# In-band noise from a time-to-digital converter: is the error uniform?

## Result and conventions

A converter of step $\Delta$ reads the time between reference and output edges, at rate $f_\mathrm{ref}$, in a digital loop of output period $T_v$. If its error is uniform over one step, white and independent of the input jitter, the in-band output noise it adds is

$$\mathcal L_0=\frac{(2\pi)^2}{12}\left(\frac{\Delta}{T_v}\right)^2\frac1{f_\mathrm{ref}} .$$

- $\mathcal L$ is the two-sided spectral density of output phase in rad²/Hz, for small phase deviations; $10\log_{10}$ of it is quoted in dBc/Hz.
- A white sequence of variance $V$ sampled at $f_\mathrm{ref}$ has density $V/f_\mathrm{ref}$ over $-f_\mathrm{ref}/2<f<f_\mathrm{ref}/2$.
- A time shift $\delta$ of the output is a phase shift of magnitude $2\pi\delta/T_v$.

**Assumption examined:** the error is uniform, whatever the jitter.

**Model setting:** inverter-chain converter with $\Delta=$ 20 ps, output at 2.4 GHz, reference at 40 MHz. The frequency ratio is the integer 60, so without jitter every reference edge meets the output waveform at the same point. Nothing sweeps the input across the step; only jitter spreads it.

## Where the assumption enters

Write the converter input as

$$\tau_n=\tau_0+\delta_n+j_n .$$

- $\tau_0$: parking point, fixed by the commanded reading.
- $\delta_n$: slow motion of the output edge, small enough that the mean reading is linear in it.
- $j_n$: reference jitter, Gaussian, rms $\sigma$, independent from sample to sample.

Let $Q(\tau)$ be the reading. At $\delta=0$ define its variance and mean slope:

$$V=\operatorname{var}Q,\qquad G=\frac{d\,\mathrm E[Q]}{d\tau_0}.$$

In band, high loop gain holds the low-frequency part of the reading at its command. Hence $G\delta+(Q-\mathrm E[Q])=0$ there, and $\delta$ has density $V/(G^2f_\mathrm{ref})$. A perfect converter would give $\sigma^2/f_\mathrm{ref}$. The converter therefore adds

$$\mathcal L=\left(\frac{2\pi}{T_v}\right)^2\frac{N}{f_\mathrm{ref}},\qquad N=\frac{V}{G^2}-\sigma^2 .$$

A uniform error independent of $j$ gives $V=\sigma^2+\Delta^2/12$ and $G=1$, so $N=\Delta^2/12$ and $\mathcal L=\mathcal L_0$. The assumption thus enters three times: in the error power, in the absence of correlation with jitter, and in the unit slope.

## Dropping it

Put thresholds at integer multiples of $\Delta$ and readings at mid-step. With $e=Q-\tau$, the Fourier series over one step are

$$e=\frac{\Delta}{\pi}\sum_{k\ge1}\frac{\sin(2\pi k\tau/\Delta)}{k},\qquad
e^2=\frac{\Delta^2}{12}+\frac{\Delta^2}{\pi^2}\sum_{k\ge1}\frac{\cos(2\pi k\tau/\Delta)}{k^2}.$$

Averaging over Gaussian jitter multiplies harmonic $k$ by $q^{k^2}$, where

$$q=e^{-2\pi^2\sigma^2/\Delta^2},\qquad u=\frac{2\pi\tau_0}{\Delta}.$$

**Slope.** Differentiate $\mathrm E[Q]=\tau_0+\mathrm E[e]$:

$$G=1+\kappa,\qquad \kappa=2\sum_{k\ge1}q^{k^2}\cos ku .$$

**Correlation.** Write $\mathrm E[e]=\int e(s)\,p(s-\tau_0)\,ds$ with $p$ the Gaussian density. Its derivative with respect to $\tau_0$ is $\mathrm E[je]/\sigma^2$. Hence $\mathrm E[je]=\kappa\sigma^2$.

**Variance.** From $V=\sigma^2+2\,\mathrm E[je]+\mathrm E[e^2]-\mathrm E[e]^2$,

$$V=\sigma^2(1+2\kappa)+\frac{\Delta^2}{12}+\frac{\Delta^2}{\pi^2}\sum_{k\ge1}\frac{q^{k^2}\cos ku}{k^2}-\left[\frac{\Delta}{\pi}\sum_{k\ge1}\frac{q^{k^2}\sin ku}{k}\right]^2 .$$

**First correction.** Keep terms linear in $q$, so $\kappa\to2q\cos u$:

- The jitter part is $\sigma^2(1+2\kappa)/(1+\kappa)^2-\sigma^2=-\sigma^2\kappa^2/(1+\kappa)^2$. It has no linear term.
- The error power contributes the relative change $+(12/\pi^2)\,q\cos u$.
- Division by $G^2$ contributes $-4q\cos u$.

$$\boxed{\frac{\mathcal L}{\mathcal L_0}=1-\left(4-\frac{12}{\pi^2}\right)e^{-2\pi^2\sigma^2/\Delta^2}\cos\frac{2\pi\tau_0}{\Delta}+\dots}$$

The slope term outweighs the error-power term, so the correction has the opposite sign to the change in error power.

## Which sign applies

$G$ is also $\Delta$ times the sum of the jitter densities at all thresholds, so $G>0$ and $\mathrm E[Q]$ rises with $\tau_0$. Each commanded mean reading therefore has one parking point.

- Command equal to a converter reading: by symmetry the edge parks at mid-step, $u=\pi$. Added noise **rises**.
- Command halfway between two readings: the edge parks on a threshold, $u=0$. Added noise **falls**.

## Size in the setting

Take an assumed jitter $\sigma=$ 8 ps. Then $q=$ 0.0425.

| Quantity | Value |
|---|---|
| $\mathcal L_0$ | 1.89 × 10⁻¹⁰ rad²/Hz, or -97.22 dBc/Hz |
| First correction, mid-step | +11.8 % |
| Full series, mid-step | +11.6 %, or +0.477 dB |
| $\mathcal L$, mid-step | -96.75 dBc/Hz |
| Full series, on a threshold | −11.8 % |

Two consequences at mid-step:

- The variance of the readings is 12.9 % **below** $\sigma^2+\Delta^2/12$, although the output is noisier. The readings must be divided by the reduced slope $G=$ 0.915 before they represent output time.
- Reference jitter and converter together give in-band noise 3.98 % above the uniform-error prediction.

The exponential makes the correction sensitive to jitter. For further assumed values, at mid-step:

| $\sigma$ (ps) | First correction (%) | Full series (%) |
|---|---|---|
| 6 | 47.1 | 52.8 |
| 8 | 11.8 | 11.6 |
| 10 | 2.00 | 1.98 |
| 12 | 0.228 | 0.228 |

To hold the first correction at a fraction $\epsilon$ at mid-step, solve the boxed result for the jitter:

$$\sigma=\Delta\sqrt{\frac{1}{2\pi^2}\ln\frac{4-12/\pi^2}{\epsilon}} .$$

For $\epsilon=$ 1 % this is 10.7 ps, or 0.534 of a step. More jitter brings the added converter noise closer to $\mathcal L_0$, but the reference contribution $(2\pi\sigma/T_v)^2/f_\mathrm{ref}$ grows as $\sigma^2$.

Jitter $\sigma$ is varied at a fixed step $\Delta=$ 20 ps, and the plot shows $\mathcal L/\mathcal L_0$ for an edge parked at mid-step and on a threshold. With growing jitter the two cases approach the uniform-error value from opposite sides. At the low-jitter end the first correction lies visibly below the full series in both.

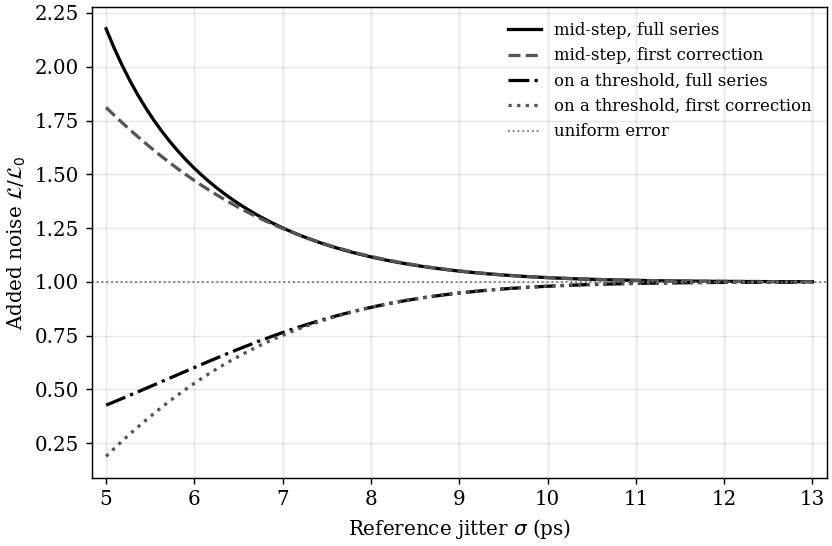

